# Boiling water and a polar crystal: heat measurements that predict something else

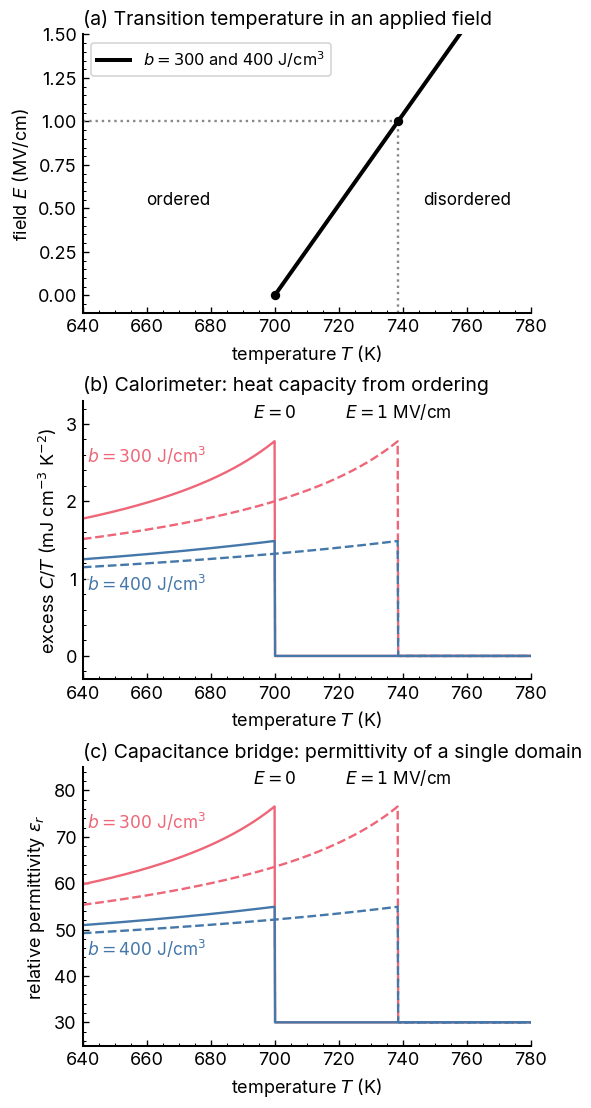

Under pressure, water boils at a higher temperature. Pressure favours the phase that takes up less room, so the liquid survives to hotter conditions. Panel (a) shows the electrical counterpart. Here the ordered phase of a crystal carries an electric polarization, and a field along that polarization lets it survive to higher temperature.

The crystal is a model with round-number parameters, not a particular compound. Its two versions differ in $b$, which sets how strongly the energy resists further ordering. Both share the single black line.

**What carries over: the slope is an exchange rate**

For water near 100 °C, the boiling point rises by 0.276 K per kilopascal. Multiply that slope by the latent heat, 2.26 MJ/kg, and divide by the temperature, 373 K:

$$\Delta v=\frac{dT}{dp}\,\frac{L}{T}=\frac{2.76\times10^{-4}\times2.26\times10^{6}}{373}\approx1.67\ \text{m}^3/\text{kg}.$$

That is how much a kilogram of water expands on boiling, found without measuring a volume.

The crystal allows the same kind of trade. A calorimeter gives panel (b), a capacitance bridge gives panel (c), and the slope in (a) converts one into the other.

**What changes: the slope is used twice**

Boiling takes in latent heat, so the entropy jumps. The crystal's transition has no latent heat: entropy and polarization both join smoothly to their values in the disordered phase. What jumps is how fast they change. For entropy, that rate is the heat capacity divided by temperature, $C/T$, so the vertical edges in (b) show its jump directly.

Let $x$ be the number of kelvins by which a phase lies beyond its transition line.

- **Water:** the entropy difference is already there at the line. The free-energy advantage of steam therefore grows in proportion to $x$.
- **Crystal:** the entropy difference starts at zero and grows in proportion to $x$. The free-energy advantage of order is the area of a triangle, $\tfrac12\,\Delta(C/T)\,x^2$.

Volume comes from asking once how the free energy responds to pressure. Permittivity asks twice about the field: first to get the polarization, then to get how easily the polarization changes. Each question brings in one factor of the slope, because the field acts by moving the line. With $T_c$ the transition temperature and $E$ the field,

$$\Delta\varepsilon_r=\frac{1}{\varepsilon_0}\left(\frac{dT_c}{dE}\right)^2\Delta\!\left(\frac{C}{T}\right).$$

**Trying it on the red curves**

In (a), follow the dotted lines: 1 MV/cm moves the transition by about 38 K. In (b), the red edge is about 2.8 mJ cm⁻³ K⁻² high. In matching units, $\varepsilon_0=0.0885$ (µC/cm²)/(MV/cm), and 1 µC/cm² times 1 MV/cm is 1 J/cm³. So

$$\Delta\varepsilon_r\approx\frac{38^2\times0.0028}{0.0885}\approx46.$$

Now measure the red edge in (c), from its top down to the flat part on the right. The heat data and the slope have predicted its height, to within the accuracy of reading the graphs.

The blue version needs no new conversion. Since it has the same line in (a), its edge in (c) must be smaller than the red one by the same factor as in (b). Measure both pairs to find that factor.

The dashed curves add a second test. The line in (a) is straight, so the exchange rate at 1 MV/cm is the same as at zero field. Compare the solid and dashed edges of one colour in (b): what you find there must be repeated in (c).

**Where the crystal becomes like water**

The squared rule needs a transition without latent heat. If $b$ were made small enough, this model's polarization and entropy would themselves jump. The water rule would then take over, with the jump in polarization playing the part of the volume change.

The curves also assume a single uniform domain and leave out thermal fluctuations. In a real crystal these could change the measured values near the transition, especially on the ordered side, so the sharp edges are best read as an idealized limit.